Optimum activation exposure: a two-site model

Take two surfaces that both start fully covered with inhibitor. An O₂ plasma step removes the inhibitor from surface G, where growth is wanted, at rate k, and from surface N, where it is not, at the lower rate R k. The model step is poorly selective: R = 0.5. The rate k = 0.1 s⁻¹ is assumed. Both rates are constant, and removed inhibitor does not return.

The model
Keep one site on each surface. A site is blocked (B) or open (O), and the two sites open independently. Write each state with G first, and measure exposure by τ = k t. For R = 1/2 the four probabilities obey

dP(BB)/dτ = −(3/2) P(BB)
dP(OB)/dτ = P(BB) − (1/2) P(OB)
dP(BO)/dτ = (1/2) P(BB) − P(BO)
dP(OO)/dτ = (1/2) P(OB) + P(BO)

with P(BB) = 1 at τ = 0. Let u = exp(−τ/2), the probability that N is still blocked. The probability that G is still blocked is then u², and

P(BB) = u³
P(OB) = (1 − u²) u
P(BO) = u² (1 − u)
P(OO) = (1 − u²)(1 − u)

The coverage contrast C is the inhibitor coverage of N minus that of G. For one site each, coverage is the probability of being blocked:

C = P(OB) − P(BO) = u − u² = 1/4 − (u − 1/2)²

The square vanishes at u = 1/2, so the peak is C = 1/4, at τ = 2 ln 2 = 1.39. There N is 1/2 covered and G is 1/4 covered. With the assumed k, the best exposure time is t* = 13.9 s.

Missing the optimum by a factor of two either way lowers the contrast:

t = 6.93 s: C = 0.207
t = 13.9 s: C = 0.250
t = 27.7 s: C = 0.188

Comparison with the general statement
For any 0 < R < 1 the coverages are exp(−Rτ) on N and exp(−τ) on G, so

C = exp(−Rτ) − exp(−τ)
dC/dτ = exp(−Rτ) [exp(−(1−R)τ) − R]

The bracket falls steadily from 1 − R towards −R and crosses zero once. C therefore has a single maximum, at

k t* = ln(1/R)/(1 − R)

There exp(−(1−R)τ) = R and exp(−Rτ) = R^(R/(1−R)), which gives

C* = (1 − R) R^(R/(1−R))

Setting R = 1/2 makes the exponent R/(1−R) equal to 1. The formulas return k t* = 2 ln 2 and C* = (1/2)(1/2) = 1/4, the two-site result. The rate k sets the time of the peak, but the height depends on R alone. At R = 1/2, changing the exposure time cannot raise the contrast above 1/4.

Contrast is not the yield of correct pairs
The wanted outcome for a pair of sites is OB: G open, N blocked. At the contrast peak P(OB) = 3/8, while the reversed outcome has P(BO) = 1/8; their difference is the contrast of 1/4.

P(OB) = u − u³ has its own maximum where 1 − 3u² = 0, at τ = ln 3 = 1.10, with the value 2/(3√3) = 0.385. This comes earlier than the contrast peak, because C also rewards the loss of reversed pairs. State which quantity is being maximised before choosing an exposure time.

Subtracting P(BO) from P(OB) gives the contrast C, and the figure shows all three against the exposure τ for R = 0.5. The vertical lines mark the maximum of P(OB) at τ = ln 3 and that of C at τ = 2 ln 2. Between them P(OB) is already falling, but P(BO) falls faster, so C still rises.

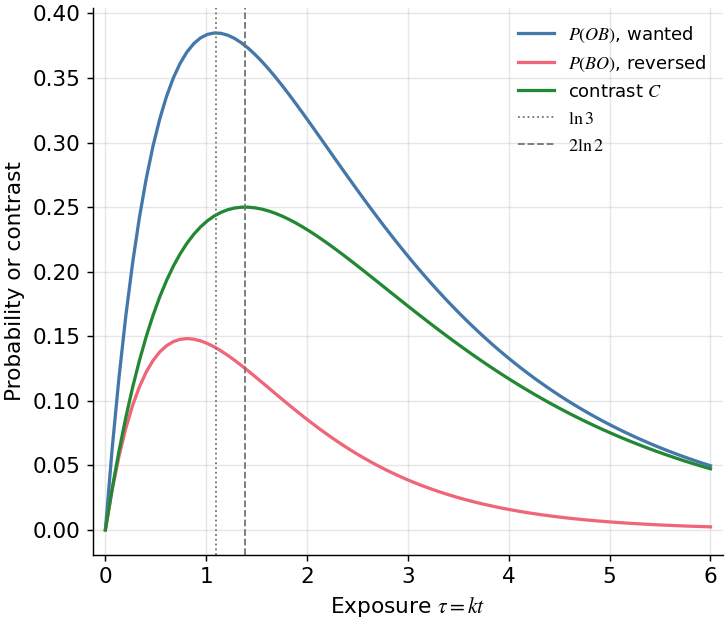

